Inferring the critical voltage of a gated magnetic dot

A circular Co dot with perpendicular magnetization lies under an HfO₂ gate dielectric. A gate voltage lowers the energy barrier between its up and down states. The task is to infer three parameters, each with its standard error, from readings taken at voltages that leave the barrier standing: the zero-bias thermal stability factor Δ, the voltage-controlled anisotropy coefficient ξ, and the critical voltage V_c at which the barrier vanishes.

The data

All values are made for the exercise and rounded as data are. They describe a model dot, and the results belong to that model.

The anisotropy field B_K is the in-plane flux density that just pulls the magnetization into the film plane. It is read at N = 5 gate voltages, at a temperature T = 300 K:

Gate voltage V (V) | B_K (mT)
-1.0 | 77
-0.5 | 65
0 | 56
0.5 | 43
1.0 | 34

Each reading has a standard error σ = 1 mT, rounding included. Three further readings describe the dot:

Dielectric thickness: d = 5.0 ± 0.1 nm
Dot diameter: D = 80 ± 2 nm
Magnetic moment per area: μ = 1.20 ± 0.06 mA

Here μ is the saturation magnetization times the Co thickness, so it has the unit of a current. All errors are independent and have zero mean. The voltages and the temperature are taken as free of error.

The model

Treat the dot as a macrospin: one rigid moment μA, where A = πD²/4 is the area, at an angle θ to the film normal. With no applied magnetic field its energy is

E(θ) = A K(V) sin²θ, with K(V) = K₀ − ξV/d.  (1)

The constant K₀ > 0 is the net anisotropy energy per area at zero bias, including interface, volume and shape terms. The voltage V drops uniformly across the dielectric, and ξ is an energy per area per unit of the field V/d in that layer. Positive V is defined as the polarity that lowers K, so ξ > 0. We take μ to be independent of voltage. We also take the linear law to hold, and the dielectric to insulate, up to V_c.

For K > 0 the minima lie at θ = 0 and θ = π, and the path between them crosses θ = π/2. The barrier is therefore E_b = A K(V). Define Δ = A K₀/(kT), with k the Boltzmann constant. Then

E_b(V) = ΔkT − ξAV/d = ΔkT (1 − V/V_c),

V_c = ΔkT d/(ξA).  (2)

At V_c the energy is the same in every direction. Above V_c the coefficient K is negative, and the minimum lies in the film plane.

From the model to the readings

An in-plane flux density B tilts the moment toward itself and adds −μAB sinθ to the energy. The slope of the total energy is

dE/dθ = A cosθ (2·K sinθ − μB).

For K > 0 the minimum lies at sinθ = μB/(2·K), until this ratio reaches 1 at B = 2·K/μ. We identify each reading with this field, so that

B_K(V) = 2·K(V)/μ = B₀ − sV,  (3)

with intercept B₀ = 2·K₀/μ and slope magnitude s = 2ξ/(μd). Solving for the parameters, and inserting them in (2), gives

Δ = B₀μA/(2·kT),  ξ = sμd/2,  V_c = B₀/s.  (4)

Multiplying K₀, ξ and μ by a common factor leaves every B_K unchanged. The field readings therefore cannot fix Δ or ξ without a separate value of μ. They do fix V_c, which is the voltage at which the line (3) crosses zero.

The fit

Label the readings (Vᵢ, Bᵢ) and minimize Σ(Bᵢ − B₀ + sVᵢ)². The voltages sum to zero, so the two least-squares equations separate. With S = ΣVᵢ² = 2.5 V²,

B₀ = ΣBᵢ/N = 55.0 mT,

s = −ΣVᵢBᵢ/S = 21.6 mT/V.

The sum of the squared residuals divided by σ² is χ² = 3.6. Its expectation for a correct linear model is N − 2 = 3.

With A = 5030 nm², equation (4) gives Δ = 40.0, ξ = 64.8 fJ/(V m) and V_c = 2.55 V. The field in the dielectric at V_c is 0.51 V/nm.

How the errors carry through

Both fit coefficients are linear in the readings. Adding the variances of the independent terms gives

σ(B₀) = σ/√N = 0.45 mT,  σ(s) = σ/√S = 0.63 mT/V.

Their covariance is zero because the voltages sum to zero.

We propagate errors to first order. Taking logarithms of (4) and differentiating gives

δΔ/Δ = δB₀/B₀ + δμ/μ + 2δD/D,

δξ/ξ = δs/s + δμ/μ + δd/d,

δV_c/V_c = δB₀/B₀ − δs/s.

Write ε(x) = σ(x)/x for a relative standard error. The terms on each right-hand side are independent, so

ε(Δ)² = ε(B₀)² + ε(μ)² + 4ε(D)²,

ε(ξ)² = ε(s)² + ε(μ)² + ε(d)²,

ε(V_c)² = ε(B₀)² + ε(s)².  (5)

The inputs are ε(B₀) = 0.81%, ε(s) = 2.9%, ε(μ) = 5.0%, ε(D) = 2.5% and ε(d) = 2.0%. The inferred parameters are then:

Δ = 40.0 ± 2.9, a relative error of 7.1%
ξ = 64.8 ± 4.0 fJ/(V m), a relative error of 6.1%
V_c = 2.55 ± 0.08 V, a relative error of 3.0%

The critical voltage has a smaller relative error than either Δ or ξ, although (2) builds it from them. The four uncertain factors in (2) are correlated: the error of μ cancels between Δ and ξ, that of D between Δ and A, and that of d between d and ξ. Treating the four as independent would add a spurious 2ε(μ)² + 8ε(D)² + 2ε(d)² to ε(V_c)² and give 10.8% in place of 3.0%.

In absolute terms, the last line of (5) reads

σ(V_c) = (σ/s) √(1/N + V_c²/S).  (6)

The second term under the root comes from the slope and grows with the distance of the extrapolation. Here it supplies 93% of the variance. Doubling all five voltages, which keeps them below V_c, would multiply S by 4 and reduce σ(V_c) to 0.043 V at the same σ and s.

What the linear premise contributes

The error (6) is conditional on the linear law in (1). To see how much that premise supplies, allow K a quadratic term. The relation B_K = 2·K/μ still holds, so the barrier still vanishes where B_K does. Write

B_K(V) = B₀ − sV + q p(V), with p(V) = V² − S/N.

The zero-bias field is now C = B₀ − qS/N. For these symmetric voltages Σp(Vᵢ) = 0 and ΣVᵢp(Vᵢ) = 0. The fitted B₀ and s therefore keep their values and errors, and q is uncorrelated with both. With Q = Σp(Vᵢ)²,

q = Σp(Vᵢ)Bᵢ/Q = 0.57 mT/V²,  σ(q) = σ/√Q = 1.07 mT/V².

The fitted curvature lies within one standard error of zero. The fitted parabola first crosses zero at

V_q = 2·C/(s + √(s² − 4qC)) = 2.73 V.

Differentiating the condition B_K(V_q) = 0 gives

(s − 2qV_q) δV_q = δB₀ − V_q δs + p(V_q) δq,

and so, to first order,

σ(V_q) = σ √(1/N + V_q²/S + p(V_q)²/Q)/(s − 2qV_q) = 0.41 V.

This is 5.3 times the error of the linear fit. The same five readings thus place the critical voltage at 2.55 ± 0.08 V if linearity is a premise. If a quadratic term is fitted as well, the estimate is 2.73 V, and changing q by −σ(q) or +σ(q) at fixed B₀ and s moves it to 2.42 V or 3.37 V. The upward shift exceeds the first-order error σ(V_q).

The linear fit and the three parabolas nearly coincide over the five readings, but they separate on the way to B_K = 0, where the barrier vanishes. The plot shows B_K against V for the line (3) and for the parabolas with the fitted q and with q ± σ(q), all at B₀ = 55.0 mT and s = 21.6 mT/V. The line reaches zero at V_c = 2.55 V, while the crossings of the parabolas spread from 2.42 V to 3.37 V.

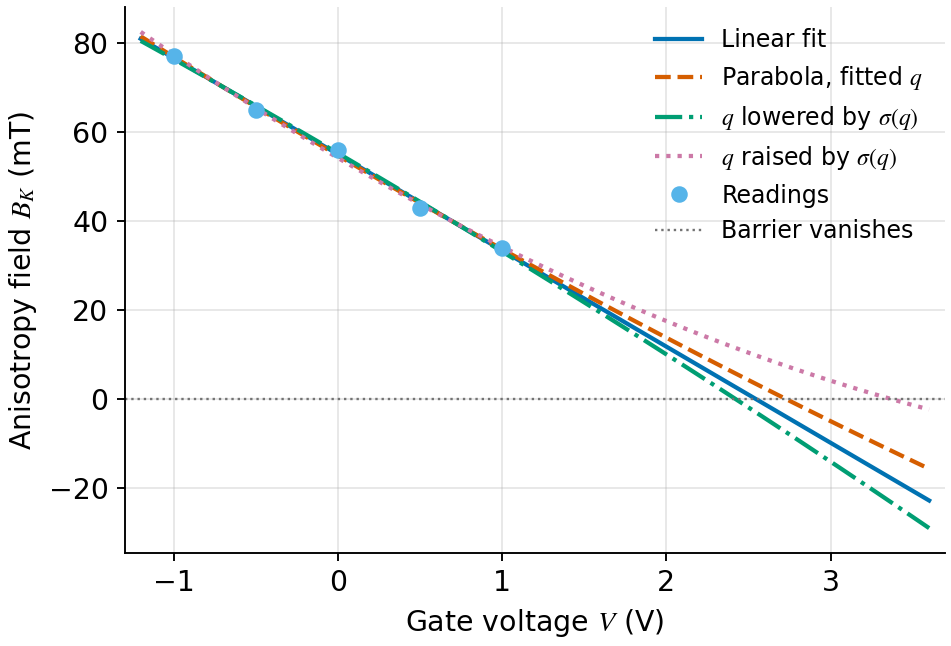

